# Frequency shift of a spherical tip above a conductor: the first correction in gap over radius

## Problem

A metal sphere of radius $R$ is carried by a cantilever of stiffness $k$ and free resonance frequency $f_0$. It oscillates at a gap $z$ above a plane conductor. For $R\gg z$ and an amplitude much smaller than $z$, a bias $V$ shifts the resonance by

$$\Delta f_0=-\frac{f_0\,\pi\varepsilon_0R\,(V-V_{\rm cpd})^2}{2kz^2},\tag{1}$$

where $V_{\rm cpd}$ is the contact potential difference.

- **(a)** Derive (1) and identify where the assumption $R\gg z$ enters.
- **(b)** Find the capacitance without this assumption.
- **(c)** Expand the capacitance for small $z/R$.
- **(d)** Obtain the first correction to (1).
- **(e)** Evaluate it for a model of a PtIr tip of radius 30 nm at 5 nm above a gold contact pad.
- **(f)** State its effect on a contact potential, a radius and a gap inferred from the shift.

## Premises and conventions

1. The tip is a complete sphere and the sample is an infinite plane. Both are ideal conductors in vacuum, each with a uniform work function. Their charges are in electrostatic equilibrium at every instant, and the force between tip and sample is the electrostatic force between these two bodies.
2. The gap $z$ runs from the plane to the lowest point of the sphere, taken at the static equilibrium position under bias. The force $F$ on the tip is positive away from the plane, so an attraction is negative.
3. The bias $V$ is applied to the sample, with the tip earthed. With work functions $W_s$ for the sample and $W_t$ for the tip, and elementary charge $e$, the electrostatic potential difference across the gap is $U=V-V_{\rm cpd}$, where $V_{\rm cpd}=(W_s-W_t)/e$.
4. The cantilever is a harmonic oscillator moving normal to the plane. The amplitude is taken to the small limit, in which the force is linear in the displacement, and $|dF/dz|\ll k$.

These four premises are kept throughout. The assumption to be dropped is that the ratio

$$u=\frac{z}{R}$$

can be sent to zero. SI units are used.

## (a) Where the assumption enters

**Mechanical step.** A displacement $\xi$ from equilibrium changes the force on the tip by $F'\xi$, with $F'=dF/dz$. The effective stiffness is therefore $k-F'$, and

$$f=f_0\sqrt{1-\frac{F'}{k}},\qquad \Delta f=f-f_0\simeq-\frac{f_0}{2k}F'.\tag{2}$$

At fixed $U$, with the work of the voltage source included, the force between two conductors of mutual capacitance $C(z)$ is $F=\tfrac12U^2\,dC/dz$. Hence

$$\Delta f=-\frac{f_0U^2}{4k}\,\frac{d^2C}{dz^2}.\tag{3}$$

No relation between $R$ and $z$ has been used so far.

**Electrostatic step.** At a distance $r$ from the axis the local gap is $z+s$, where $s=R-\sqrt{R^2-r^2}$ is the height of the spherical surface above its lowest point. Equation (1) follows from two replacements.

- The field lines are taken as straight and vertical. Each ring of area $2\pi r\,dr$ is then a parallel-plate capacitor and feels the attractive pressure $\varepsilon_0U^2/[2(z+s)^2]$.
- The sphere is replaced by the paraboloid $s=r^2/(2R)$, extended to infinite $r$, so that $r\,dr=R\,ds$.

They give

$$F=-\pi\varepsilon_0U^2\int_0^\infty\frac{R\,ds}{(z+s)^2}=-\frac{\pi\varepsilon_0RU^2}{z},\qquad F'=\frac{\pi\varepsilon_0RU^2}{z^2}.\tag{4}$$

Inserting $F'$ in (2) gives (1).

**The small parameter.** The integrand of $F'$ is proportional to $(z+s)^{-3}$, so three quarters of the gradient comes from $s<z$, that is, from within the radius $r_0=\sqrt{2Rz}$. At $r_0$ the normal of the sphere, along which the field lines leave it, is tilted from the vertical by an angle $\theta$ with

$$\sin^2\theta=\frac{r_0^2}{R^2}=2u.$$

At the same radius the next term of the surface height, $r^4/(8R^3)$, is a fraction $u/2$ of the parabolic term. Both replacements thus rest on $u\ll1$. This is where the assumption enters.

**Repairing the shape alone.** Keep the vertical field lines but integrate over the true lower hemisphere, for which $r\,dr=(R-s)\,ds$. Then

$$F'_{\rm shape}=2\pi\varepsilon_0U^2\int_0^R\frac{(R-s)\,ds}{(z+s)^3}=\frac{\pi\varepsilon_0RU^2}{z^2}\,\frac{1}{1+u}.\tag{5}$$

This suggests a relative correction $-u$. However, (5) leaves out the tilt of the field, whose square is of the same order $u$. To obtain the coefficient, the field itself must be found.

## (b) Capacitance at any gap

Put the plane at potential zero and the sphere at potential $\phi$, with its centre at height $h=R+z$. A charge $q_1=4\pi\varepsilon_0R\phi$ at height $x_1=h$ gives the sphere the required potential. The boundary conditions are then met by repeated images.

A charge $q_n$ at height $x_n$ has the image $-q_n$ at $-x_n$ in the plane. That image lies at a distance $h+x_n$ from the centre of the sphere. Its own image in the sphere has charge and height

$$q_{n+1}=\frac{R}{h+x_n}\,q_n,\qquad x_{n+1}=h-\frac{R^2}{h+x_n}.\tag{6}$$

Each pair $(q_n,-q_n)$ contributes zero potential on the plane. Each pair $(-q_n,q_{n+1})$ contributes zero potential on the sphere, which therefore stays at the potential $\phi$ set by $q_1$.

Define $\alpha>0$ by

$$\cosh\alpha=\frac hR=1+u.$$

The recursion is solved by

$$x_n=R\sinh\alpha\,\coth n\alpha,\qquad q_n=q_1\frac{\sinh\alpha}{\sinh n\alpha}.$$

These expressions are correct for $n=1$. The addition theorem for the hyperbolic sine gives

$$h+x_n=R\,\frac{\sinh(n+1)\alpha}{\sinh n\alpha},$$

and inserting this in (6) carries both expressions from $n$ to $n+1$.

By Gauss's law the charge on the sphere is the sum of the $q_n$. Dividing by $\phi$ gives

$$C=2\pi\varepsilon_0R\,c(u),\qquad c(u)=2\sinh\alpha\;S(\alpha),\qquad S(\alpha)=\sum_{n=1}^\infty\frac1{\sinh n\alpha}.\tag{7}$$

The terms fall as $e^{-n\alpha}$ at large $n$, so the series converges for every positive gap. Since $d/dz=R^{-1}d/du$, equation (3) becomes

$$\Delta f=\Delta f_0\,\Phi(u),\qquad \Phi(u)=u^2c''(u).\tag{8}$$

The whole effect of dropping the assumption is contained in the factor $\Phi$. Applying $d/du=(\sinh\alpha)^{-1}d/d\alpha$ to (7) once and twice gives

$$c'=2\sum_{n=1}^\infty\frac{\coth\alpha-n\coth n\alpha}{\sinh n\alpha},\tag{9}$$

$$\Phi=\frac{2u^2}{\sinh\alpha}\sum_{n=1}^\infty\frac{1}{\sinh n\alpha}\left[n^2\left(1+\frac{2}{\sinh^2n\alpha}\right)-n\coth\alpha\coth n\alpha-\frac1{\sinh^2\alpha}\right].\tag{10}$$

## (c) Expansion for a small gap

As $u\to0$, $\alpha$ tends to zero and a number of terms of order $1/\alpha$ contributes to $S$. The terms cannot be expanded one by one in $n\alpha$, because $n\alpha$ is not small for all of them. Instead, separate the singular part:

$$\frac1{\sinh x}=\frac1x+g(x),\qquad g(x)=-\frac x6+\frac{7x^3}{360}-\dots$$

The function $g$ is smooth on the real axis, with $g(0)=0$, $g'(0)=-1/6$ and $g'''(0)=7/60$. It vanishes at infinity together with its derivatives.

Cut the sum off at a large $N$. The singular part gives the harmonic sum, which approaches $(\ln N+\gamma)/\alpha$, where $\gamma$ = 0.5772 is Euler's constant. The Euler–Maclaurin formula gives for the smooth part

$$\sum_{n=1}^Ng(n\alpha)=\frac1\alpha\int_0^{N\alpha}g\,dx+\left[\frac g2+\frac{\alpha}{12}g'-\frac{\alpha^3}{720}g'''\right]_0^{N\alpha}+O(\alpha^5).$$

The integral equals $\ln\tanh(N\alpha/2)-\ln(N\alpha/2)$, and its first term vanishes as $N\to\infty$. The terms in $\ln N$ cancel between the two parts, leaving

$$S(\alpha)=\frac1\alpha\left(\ln\frac2\alpha+\gamma\right)+\frac{\alpha}{72}+\frac{7\alpha^3}{43200}+O(\alpha^5).\tag{11}$$

The poles of $g$ lie on the imaginary axis, so the remainder estimate also holds in the complex sector $|\arg\alpha|\le\pi/4$. By Cauchy's integral formula the expansion may therefore be differentiated term by term.

Inverting $\cosh\alpha=1+u$ gives

$$\alpha^2=2u-\frac{u^2}{3}+\frac{4u^3}{45}+\dots,\qquad \frac{\sinh\alpha}{\alpha}=1+\frac u3-\frac{u^2}{45}+\dots$$

Introduce the abbreviation

$$\Lambda=\ln\frac2u+2\gamma,\qquad \frac{d\Lambda}{du}=-\frac1u.$$

Equation (11) then becomes

$$2\alpha S=\Lambda+\frac{2u}{9}-\frac{26u^2}{675}+\dots$$

Multiplying by $\sinh\alpha/\alpha$ gives the capacitance:

$$c(u)=\Lambda+\frac u3\left(\Lambda+\frac23\right)-\frac{u^2}{45}\left(\Lambda-\frac85\right)+O(u^3\ln u).\tag{12}$$

## (d) The first correction

Differentiate (12) twice:

$$c'=-\frac1u+\frac13\left(\Lambda-\frac13\right)+u\left(\frac7{75}-\frac{2\Lambda}{45}\right)+O(u^2\ln u),\tag{13}$$

$$c''=\frac1{u^2}-\frac1{3u}+\frac{31}{225}-\frac{2\Lambda}{45}+O(u\ln u).$$

With (8), the correction factor is

$$\Phi(u)=1-\frac u3+u^2\left(\frac{31}{225}-\frac{2\Lambda}{45}\right)+O(u^3\ln u).\tag{14}$$

Its leading term recovers (1) from the full field. To first order,

$$\boxed{\;\Delta f\simeq-\frac{f_0\,\pi\varepsilon_0R\,(V-V_{\rm cpd})^2}{2kz^2}\left(1-\frac{z}{3R}\right)\;}\tag{15}$$

The correction reduces the magnitude of the shift. Its coefficient is one third of that suggested by (5): the true shape contributes $-u$, and replacing the vertical field lines by the true field restores $+2u/3$.

The force has a different correction. From (13), its ratio to the leading value in (4) is

$$\Psi(u)=-u\,c'=1-\frac u3\left(\Lambda-\frac13\right)+O(u^2\ln u).\tag{16}$$

Both first corrections come from the term $u\Lambda/3$ in the capacitance and the linear term beside it. One derivative leaves the logarithm in place, and the second turns it into $-1/(3u)$. The relative correction to the force is thus $\Lambda-1/3$ times that to the frequency shift, and the factor for the force cannot be applied to (1).

## (e) Size of the correction

For $R$ = 30 nm and $z$ = 5 nm,

- $u$ = 0.1667, $\alpha$ = 0.5696 and $\Lambda$ = 3.639;
- $r_0$ = 17.3 nm, where the tilt of the surface normal is $\theta$ = 35.3°.

The first correction in (15) is

$-z/(3R)$ = **−5.56 %**.

It depends on the geometry alone, and so holds for any pair of conductors that meets the premises.

The second-order term of (14) adds −0.067 %. The full series (10), summed over 60 terms, gives $\Phi$ = 0.9440, a change of −5.60 %. The difference between the full series and the first-order factor is less than a fiftieth of the first correction. By contrast, the shape-corrected formula (5) would give a change of −14.3 %.

For the force, (16) gives a first correction of −18.4 %, and the full series (9) gives −18.2 %. The first correction to the force is 3.31 times that to the frequency shift.

**Shift in hertz.** Take the pad to be a gold (111) surface, with the compiled work function $W_s$ = 5.33 eV (Patra 2017). For the model tip, assume a work function $W_t$ = 5.0 eV, a stiffness $k$ = 40 N/m and a resonance frequency $f_0$ = 300 kHz. The model then has $V_{\rm cpd}$ = 0.33 V, and a bias $V$ = 1 V gives $U$ = 0.67 V. The following shifts belong to this model.

| Formula | Factor $\Phi$ | $\Delta f$ (Hz) |
|---|---|---|
| Leading order, (1) | 1 | -56.19 |
| First order, (15) | 0.9444 | -53.07 |
| Second order, (14) | 0.9438 | -53.03 |
| Full series, (10) | 0.9440 | -53.04 |

The first correction raises the resonance frequency by 3.12 Hz relative to the prediction of (1).

The stiffness condition of premise 4 is met, since $F'/k$ = 3.5 × 10⁻⁴. The next term of the square root in (2) changes $\Delta f$ by the fraction $F'/(4k)$ = 8.8 × 10⁻⁵, which is less than a hundredth of the geometric correction.

**Dependence on the gap.** For the same radius the factor varies as follows.

| $z$ (nm) | $u$ | First order, $1-u/3$ | Second order, (14) | Full series, (10) |
|---|---|---|---|---|
| 1 | 0.0333 | 0.9889 | 0.9888 | 0.9888 |
| 2 | 0.0667 | 0.9778 | 0.9775 | 0.9775 |
| 5 | 0.167 | 0.9444 | 0.9438 | 0.9440 |
| 10 | 0.333 | 0.8889 | 0.8896 | 0.8903 |
| 15 | 0.500 | 0.8333 | 0.8395 | 0.8404 |

In each row the first-order factor lies within 1 % of the full series.

The small-gap expansion (14) is compared with the full series (10) in the figure, which shows $\Phi$ against the gap for $R$ = 30 nm, up to $z=R$. The first-order line $1-u/3$ follows the series closely at the gap of 5 nm and falls below it at large gaps, where the second-order curve stays closer. The factor $1/(1+u)$ from (5), which repairs the shape but keeps the field lines vertical, overstates the correction throughout.

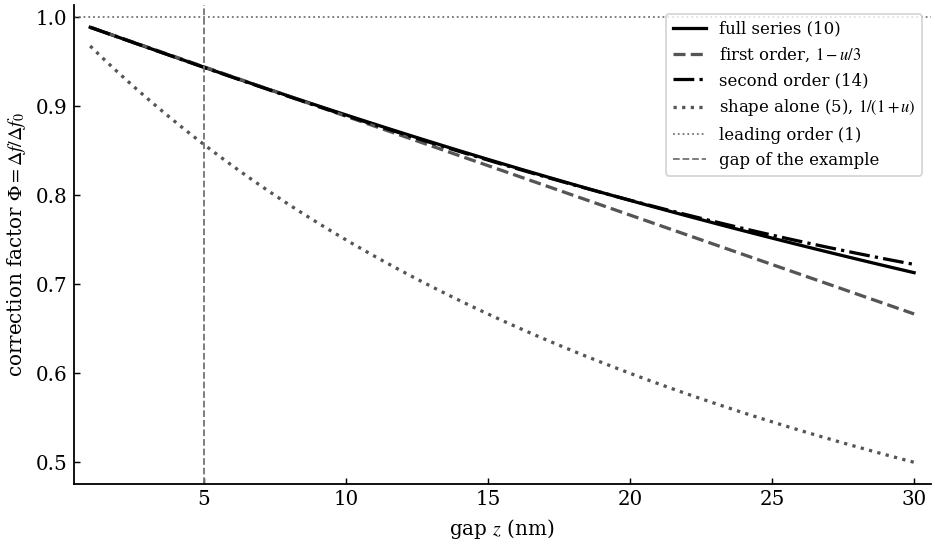

To first order, (1) is accurate to a fraction $\delta$ when $z\le3\delta R$. For $\delta$ = 1 % this tip would need a gap of at most 0.90 nm, which the gap of 5 nm exceeds.

## (f) Effect on inferred quantities

**Contact potential.** In (8) the factor $\Phi$ does not contain the bias. The shift remains a parabola in $V$ with its vertex at $V_{\rm cpd}$, at every value of $z/R$. Dropping the assumption changes the curvature of the parabola and leaves a contact potential read from its vertex unchanged.

**Radius.** Suppose the gap is known and the curvature of the parabola is interpreted with (1). The apparent radius is

$$R_{\rm app}=R\,\Phi\simeq R-\frac z3.$$

Here it is 28.3 nm, in place of the true 30 nm. To first order the radius is recovered by adding one third of the gap, which is 1.67 nm.

**Gap.** Suppose instead that the radius is known. The same interpretation gives the apparent gap

$$z_{\rm app}=\frac{z}{\sqrt\Phi}\simeq z+\frac{z^2}{6R}.$$

The gap is overestimated by 0.139 nm to first order, and by 0.146 nm according to the full series.